# Does a thicker backside layer getter iron faster?

**Question.** I getter iron from a 725 µm silicon wafer into backside polysilicon at 800 °C. If I thicken the layer, thin the wafer or change the temperature, which way does the gettering time move, and by how much?

**Answer.** A thicker layer lengthens the slowest relaxation time but leaves less iron in the wafer.

### Model

Let the iron stay dissolved, with concentration $c(x,t)$ obeying $\partial_t c=D\,\partial_x^2c$ at constant diffusivity $D$. The front face $x=0$ is closed. At $x=L$ lies a well-mixed layer of thickness $d\ll L$, closed to the outside, with concentration $S\,c(L,t)$; the segregation coefficient $S$ is independent of concentration. Initially $c=c_0$ and the layer is empty. The layer gains what the wafer loses:

$$Sd\,\partial_t c(L,t)=-D\,\partial_x c(L,t).$$

Inserting the modes $\cos(\lambda x/L)\,e^{-D\lambda^2t/L^2}$ gives

$$\tan\lambda=-H\lambda,\qquad H=\frac{Sd}{L}.$$

The root $\lambda=0$ is the final state, in which conservation leaves the fraction $f=1/(1+H)$ in the wafer. The first positive root $\lambda_1$ lies between $\pi/2$ and $\pi$ and sets the gettering time

$$\tau=\frac{L^2}{D\lambda_1^2}.$$

### Reasoning

For $H\to0$ the back face acts as closed, half a wavelength spans the wafer, and $\tau\to L^2/(\pi^2D)$. For $H\to\infty$ it acts as a perfect sink, a quarter wavelength spans the wafer, and $\tau\to4L^2/(\pi^2D)$. In between, differentiating the root condition gives $d\lambda_1/dH=-\lambda_1/(1+H+H^2\lambda_1^2)$, so

$$g\equiv\frac{\partial\ln\tau}{\partial\ln H}\bigg|_{L,D}=\frac{2H}{1+H+H^2\lambda_1^2}.$$

Since $1+H^2\lambda_1^2\ge2H\lambda_1>\pi H$, we have $0<g<1/2$.

How much relaxation time does a thicker layer cost, and how much iron does it remove in return? The plot shows $\tau$, in units of its perfect-sink limit $\tau_\infty=4L^2/(\pi^2D)$, and the final fraction $f$ against $H$, which is proportional to $d$ at fixed $L$, $D$ and $S$. The time rises by no more than a factor of 4, mostly around $H\approx1$, and then levels off, while $f$ keeps falling toward zero.

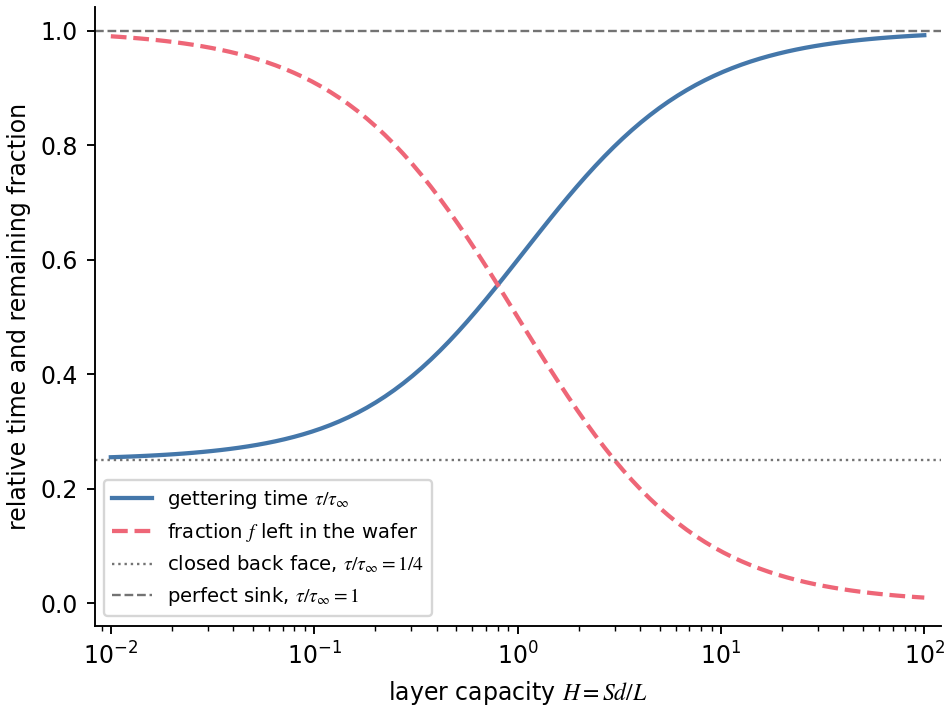

Assume $D\propto e^{-E_m/k_BT}$ and $S\propto e^{E_b/k_BT}$, with positive migration and binding energies $E_m$ and $E_b$. To first order,

$$\delta\ln\tau=g\,\delta\ln d+(2-g)\,\delta\ln L+(E_m+gE_b)\,\delta\!\left(\frac1{k_BT}\right).$$

- **Doubling $d$** multiplies $\tau$ by a factor between 1 and $\sqrt2$, and lowers $f$.
- **Halving $L$** multiplies $\tau$ by a factor between $1/4$ and $\sqrt2/4$, and lowers $f$ equally.
- **Heating** shortens $\tau$ through both a larger $D$ and a smaller $H$, but raises $f$.

### Calculation

Take as assumed parameters $d$ = 1 µm, $E_m$ = 0.7 eV, $E_b$ = 1 eV and, at 800 °C, $D$ = 10⁻⁶ cm²/s and $S$ = 2000. The following numbers are this model's. The starting values are $\lambda_1$ = 1.773, $\tau_0$ = 1670 s and $g$ = 0.199.

The estimates hold $g$ at its starting value; the solved ratios use the new root.

| Change | $H$ | $\tau/\tau_0$, estimated | $\tau/\tau_0$, solved | $f$ |
|---|---|---|---|---|
| none | 2.76 | 1 | 1 | 0.266 |
| $d$ doubled | 5.52 | 1.15 | 1.12 | 0.153 |
| $d$ halved | 1.38 | 0.871 | 0.843 | 0.420 |
| $L$ halved | 5.52 | 0.287 | 0.279 | 0.153 |
| 50 K hotter | 1.70 | 0.649 | 0.639 | 0.370 |
| 50 K cooler | 4.68 | 1.61 | 1.58 | 0.176 |

### Time to a fixed level

With $\xi=x/L$, the modes are orthogonal under $\int_0^1uv\,d\xi+H\,u(1)v(1)$. Mode $n$ has squared norm $(1+H\cos^2\lambda_n)/2$. Its overlap with the initial state, in units of $c_0$, and its wafer average both equal $\sin\lambda_n/\lambda_n$. Summing over the positive roots gives the mean concentration:

$$\frac{\bar c(t)}{c_0}=\frac1{1+H}+\sum_{n\ge1}\frac{2H^2}{1+H+H^2\lambda_n^2}\,e^{-D\lambda_n^2t/L^2}.$$

With the first four terms of the sum, removing half the iron takes 1430 s with the original layer and 1200 s with the doubled one. Doubling the layer thus reaches this level 16 % sooner, although the relaxation toward its lower final level is 12 % longer.